# Growth of a saw-damage ripple when the surface makes its own etch catalyst

A wafer carries a saw-damage ripple of pitch $L$ = 20 µm. I remove a mean depth $H$ = 30 µm in a solution whose etch rate is proportional to a catalyst that the etching surface itself produces. If I change one parameter or condition, in which direction and by how much do the etch rate and the final ripple change? I derive the growth rate once. For each of seven changes I then predict the response by reasoning and follow with the calculation.

## Premises

The coordinate $z$ points from the solid into the liquid, with $z=0$ on the mean surface, which recedes at speed $v$. The surface lies at $z=h=\varepsilon(t)\cos qx$ with $q=2\pi/L$, so a recess has $h<0$. The damage enters as this shape, and I take the surface kinetics to be uniform and isotropic.

The catalyst has concentration $c$ and diffusivity $D$ in a stagnant film. The film ends at the flat plane $z=d$, which moves with the mean surface and on which the bath holds the concentration at $c_b>0$. The surface releases a net flux $ac$, production minus consumption, so $a$ is a velocity and is positive for net production. The surface recedes along its normal at speed $kc$, with $k$ constant. With the normal $n$ pointing into the liquid,

$$\nabla^2c=0,\qquad -D\,\partial_nc=ac\ \text{ at } z=h,\qquad c=c_b\ \text{ at } z=d .$$

Laplace's equation expresses the quasi-steady premise: $vd/D\ll1$, and the ripple changes slowly compared with the relaxation of the catalyst. I work to first order in $\varepsilon$, taking $q\varepsilon$, $\varepsilon/d$ and the fractional modulation of $c$ along the surface to be small.

## The flat surface

For $h=0$ the profile is linear, $c=c_s-Gz$. The surface condition gives $G=ac_s/D$, and the outer condition gives $c_s-Gd=c_b$. Hence

$$c_s=\frac{c_b}{1-\beta},\qquad v=\frac{kc_b}{1-\beta},\qquad \beta=\frac{ad}{D}.$$

A positive steady concentration requires $\beta<1$, that is $a<D/d$, and I impose this throughout.

To test the quasi-steady premise I need the relaxation rate of the catalyst. A disturbance $\sin[\mu(1-z/d)]\cos qx$ over the flat surface vanishes at $z=d$ and meets the surface condition if $\mu\cot\mu=\beta$. Under the time-dependent diffusion equation it decays at the rate $D(q^2+\mu^2/d^2)$. The slowest rate is therefore $\lambda=D\mu^2/d^2$, where $\mu$ is the smallest positive root.

## The ripple

I add to the linear profile the harmonic term that vanishes at the outer plane,

$$c_1=B\,\frac{\sinh q(d-z)}{\sinh qd}\cos qx .$$

On the displaced surface the concentration is $c_s+\delta c\,\cos qx$, with $\delta c=B-G\varepsilon$. The tilt of the normal enters at second order, so the first-order flux condition is $DqB\coth qd=a\,\delta c$. Eliminating $B$ and inserting $G=ac_s/D$ gives

$$\delta c=-\frac{a\,q\coth qd}{Dq\coth qd-a}\,c_s\,\varepsilon .$$

A local excess of catalyst lowers the surface relative to its mean, so $\dot\varepsilon=-k\,\delta c=\sigma\varepsilon$. With $v=kc_s$ the growth rate is

$$\boxed{\sigma=\frac{v\,a\,q\coth qd}{Dq\coth qd-a}}$$

Since $q\coth qd>1/d$, the denominator is positive for $a<D/d$, and $\sigma$ has the sign of $a$. For $a>0$, $\delta c$ is opposite in sign to $\varepsilon$: recesses retain catalyst, etch faster and deepen.

For an etch to a fixed depth I use the growth per unit depth removed, $g=\sigma/v$, and the amplitude gain $A$, the final amplitude divided by the initial one:

$$g=\frac{a/D}{1-r},\qquad r=\frac{a\ell}{D},\qquad \ell=\frac{\tanh qd}{q},\qquad A=e^{gH}.$$

This form supplies my rules for predicting. A recess of depth $\varepsilon$ reaches down the linear profile to a concentration higher by the fraction $(a/D)\varepsilon$, which is the direct effect. The excess generates further catalyst with coefficient $a$, while the film removes it with coefficient $D/\ell$. Their ratio $r$ is a feedback factor, and for $|r|<1$ the series $1+r+r^2+\dots$ sums to $1/(1-r)$. The escape length $\ell$ tends to $d$ for long waves and to $1/q$ for short ones. Thus $v$ responds to the feedback $\beta$ across the whole film, and $g$ responds to the direct effect and to the feedback $r$ across $\ell$.

## Baseline

I take a model etchant with the assumed values $D$ = 1000 µm²/s, $d$ = 25 µm, $a$ = 20 µm/s and $kc_b$ = 0.05 µm/s, and an assumed initial amplitude of 0.1 µm. All numbers below belong to this model.

These inputs give $\beta$ = 0.500, $qd$ = 7.85, $\ell$ = 3.18 µm and $r$ = 0.0637. The etch rate is $v$ = 0.100 µm/s, so the etch lasts 300 s. The ripple grows at $\sigma$ = 0.00214 s⁻¹, against a catalyst relaxation rate $\lambda$ = 2.17 s⁻¹. Per unit depth, $g$ = 0.0214 µm⁻¹, and the gain is $A$ = 1.90.

Each change starts from this baseline and holds the other inputs fixed. A prime marks the changed value.

## 1. I double the catalyst in the bath

**Reasoning.** The concentration field is proportional to $c_b$, so the mean level and the excess in a recess both double. I expect $v$ and $\sigma$ to double and their ratio to stay the same.

**Calculation.** The etch rate becomes 0.200 µm/s and the growth rate 0.00427 s⁻¹. Since $g$ does not contain $c_b$, the gain at fixed depth remains 1.90. If I keep the baseline etch time instead, I remove twice the depth and the gain is squared, to 3.60.

## 2. I halve the film thickness

**Reasoning.** The catalyst escapes more easily and $\beta$ halves, so the etch slows. The ripple's disturbance, however, decays over $1/q$ = 3.18 µm, which is still less than a third of the new thickness of 12.5 µm. The escape length hardly shortens, and the direct effect $a/D$ does not contain $d$. I expect $\sigma$ to fall with $v$, and $g$ to fall by an exponentially small fraction.

**Calculation.** The etch rate changes by $v'/v=(1-\beta)/(1-\beta/2)$ = 0.667. For large $qd$, $\tanh qd-\tanh(qd/2)\simeq2e^{-qd}$, so

$$1-\frac{g'}{g}\simeq\frac{2r\,e^{-qd}}{1-r}.$$

This estimate is 5.28 × 10⁻⁵, and the full formula gives 5.27 × 10⁻⁵. The gain at fixed depth is 1.90. At the baseline etch time it would be 1.53, a reduction that comes from removing less material.

## 3. I raise the production constant by half

**Reasoning.** Three effects act in the same direction. The direct effect rises by half. The feedback $r$ rises but remains below a tenth, so $g$ should rise by a little more than half. The margin $1-\beta$ halves, which doubles $v$. I expect $\sigma$ to increase a little more than threefold.

**Calculation.** With $a'$ = 30 µm/s,

$$\frac{v'}{v}=\frac{1-\beta}{1-3\beta/2},\qquad \frac{g'}{g}=\frac32\,\frac{1-r}{1-3r/2}.$$

These ratios are 2 and 1.55. Their product is $\sigma'/\sigma$ = 3.11, and the gain rises to 2.70.

For a small change the sensitivity is

$$\frac{\partial\ln\sigma}{\partial\ln a}=\frac{\beta}{1-\beta}+\frac{1}{1-r},$$

which equals 2.07 at the baseline. A power law with this exponent would give a factor of 2.31. That falls short of the full result because both terms of the sensitivity increase with $a$.

## 4. I double the diffusivity

**Reasoning.** Dividing the surface condition by $D$ shows that $a$ and $D$ enter through the ratio $a/D$. Doubling $D$ therefore acts like halving $a$. It halves $\beta$, as the thinner film did, so the etch rate must match that of change 2. This time the direct effect and $r$ also halve, so I expect $g$ to fall to a little under half.

**Calculation.** The etch rate changes by $v'/v$ = 0.667, and

$$\frac{g'}{g}=\frac12\,\frac{1-r}{1-r/2},$$

which is 0.484. The growth rate changes by the factor 0.322, and the gain falls to 1.36. Changes 2 and 4 thus share one etch rate and leave different ripples, so the etch rate does not determine the roughening.

## 5. I make the pitch ten times longer

**Reasoning.** The mean etch rate and the direct effect do not contain $q$. At short pitch, excess catalyst in a recess diffuses sideways to the neighbouring crests. At long pitch it has to cross the film, so the recess retains more of it. I expect $g$ to rise, but by less than the factor $(1-r)/(1-\beta)$ = 1.87 that corresponds to $\ell=d$.

**Calculation.** The sign follows from

$$\frac{\partial\ell}{\partial q}=\frac{qd-\sinh qd\,\cosh qd}{q^2\cosh^2qd}<0 .$$

For $0<a<D/d$, the growth rate therefore decreases monotonically with $q$ between the limits

$$\sigma(q\to0)=\frac{va}{D-ad},\qquad \sigma(q\to\infty)=\frac{va}{D}.$$

Every wavelength grows in this model, and long waves grow fastest. The first limit equals $\partial v/\partial d$ of the flat solution, as it must, because a very wide recess is a flat surface under a thicker film.

At $L'$ = 200 µm the escape length is 20.9 µm and $r'$ = 0.417. Both $g$ and $\sigma$ increase by the factor 1.61, and the gain is 2.80.

## 6. I reverse the sign of the production constant

**Reasoning.** The surface now consumes more catalyst than it makes. The concentration rises away from the surface, so the crests reach into richer liquid and are etched faster. I expect the ripple to decay. Both feedback factors become negative, so the etch should slow and $|g|$ should be a little smaller than before.

**Calculation.** With $a'=-a$,

$$\frac{v'}{v}=\frac{1-\beta}{1+\beta},\qquad \frac{g'}{g}=-\frac{1-r}{1+r}.$$

These ratios are 0.333 and −0.880, and the ripple shrinks to 0.569 of its initial amplitude. The decay per unit depth is $|a'|/(D+|a'|\ell)$, which decreases as $\ell$ increases. The long waves that grew fastest under net production decay slowest under net consumption.

## 7. I let the outer edge of the film follow the surface

**Reasoning.** I replace the flat outer plane by the condition $c=c_b$ at $z=d+h$. A very wide recess then lies under the same film thickness as a crest and loses its advantage, so long waves should stop growing. At the saw-damage pitch the disturbance has decayed before it reaches the outer edge, and I expect an exponentially small reduction. The flat solution, and with it $v$, is unchanged.

**Calculation.** To first order the outer condition is $c_1=G\varepsilon\cos qx$ at $z=d$, so

$$c_1=\frac{B\sinh q(d-z)+G\varepsilon\sinh qz}{\sinh qd}\cos qx .$$

The flux condition becomes $Dq\,(B\coth qd-G\varepsilon/\sinh qd)=a\,\delta c$, still with $\delta c=B-G\varepsilon$. Eliminating $B$ gives

$$g'=g\left(1-\frac{1}{\cosh qd}\right).$$

At the baseline pitch the fractional reduction is 7.76 × 10⁻⁴, and the gain is 1.90. At the pitch of change 5 the bracket is 0.245, and the gain is 1.29 instead of 2.80, so the longer ripple now grows less than the shorter one.

For small $q$, $g'\simeq aq^2d^2/[2(D-ad)]$, which tends to zero. For large $q$, $g'$ approaches $a/D$ from above, because $r$ falls as $1/q$ while $1/\cosh qd$ falls exponentially. The fastest growth therefore lies at a finite pitch, which numerical maximisation places at 38.0 µm. The conclusion that the longest waves grow fastest rests on the flat outer plane.

The growth per unit depth $g$ is plotted against the pitch for both outer conditions, at the baseline values $a$ = 20 µm/s, $D$ = 1000 µm²/s and $d$ = 25 µm. At short pitch the two curves coincide and approach $a/D$. At long pitch the curve for the flat outer edge rises towards $a/(D-ad)$, while the curve for the edge that follows the surface peaks at 38.0 µm and then falls towards zero.

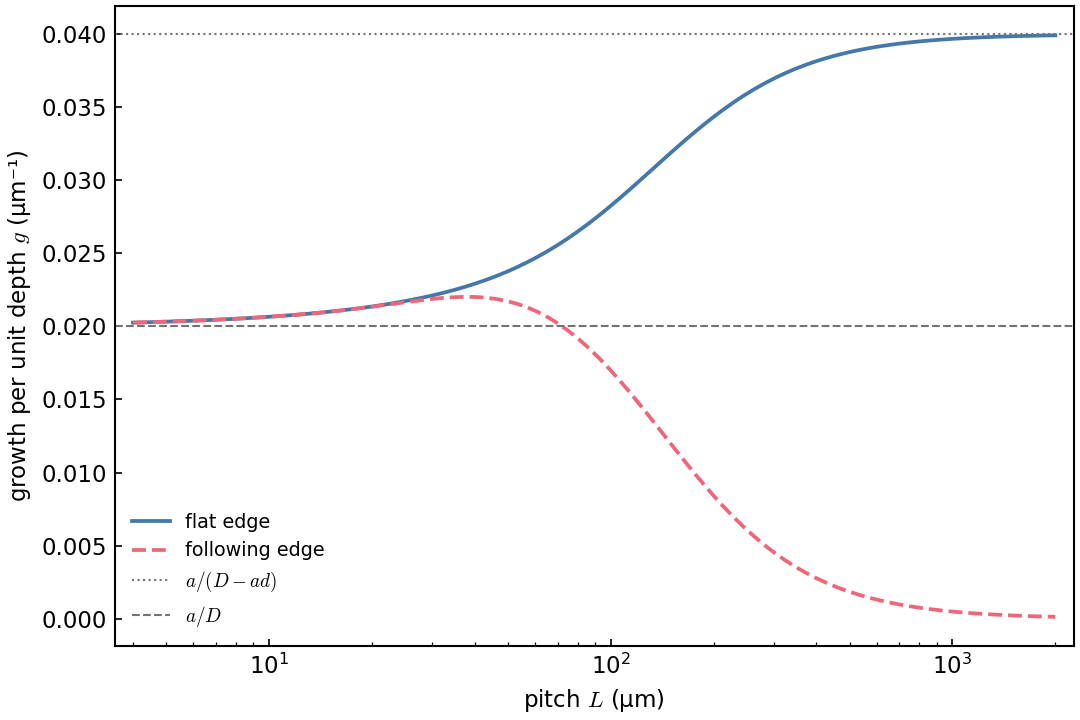

## The responses together

| Change | $v'/v$ | $g'/g$ | $\sigma'/\sigma$ | Gain at depth $H$ |
|---|---|---|---|---|
| Baseline | 1 | 1 | 1 | 1.90 |
| 1. $c_b$ doubled | 2.000 | 1 | 2.000 | 1.90 |
| 2. $d$ halved | 0.667 | 0.99995 | 0.667 | 1.90 |
| 3. $a$ raised by half | 2.000 | 1.553 | 3.106 | 2.70 |
| 4. $D$ doubled | 0.667 | 0.484 | 0.322 | 1.36 |
| 5. $L$ ten times longer | 1 | 1.607 | 1.607 | 2.80 |
| 6. $a$ reversed | 0.333 | -0.880 | -0.293 | 0.569 |
| 7. Outer edge follows surface | 1 | 0.9992 | 0.9992 | 1.90 |

In every row $vd/D$ and $|\sigma|/\lambda$ are below a hundredth, and $q\varepsilon$, $\varepsilon/d$ and the fractional modulation $|g|\varepsilon$ stay below a tenth throughout the etch. The rows thus meet the quasi-steady and small-amplitude premises.

With the flat outer plane and at the saw-damage pitch, doubling the bath concentration or halving the film changes the etch time but alters the gain at fixed depth by less than one part in ten thousand. For that plane and $0<a<D/d$, the feedback factor lies between zero and one, so $g>a/D$ and the gain exceeds $e^{aH/D}$ = 1.82 at any bath concentration and film thickness in this range. To get below this bound at the same depth with the flat outer plane I have to lower $a/D$, and to bring the gain below one I have to make $a$ negative.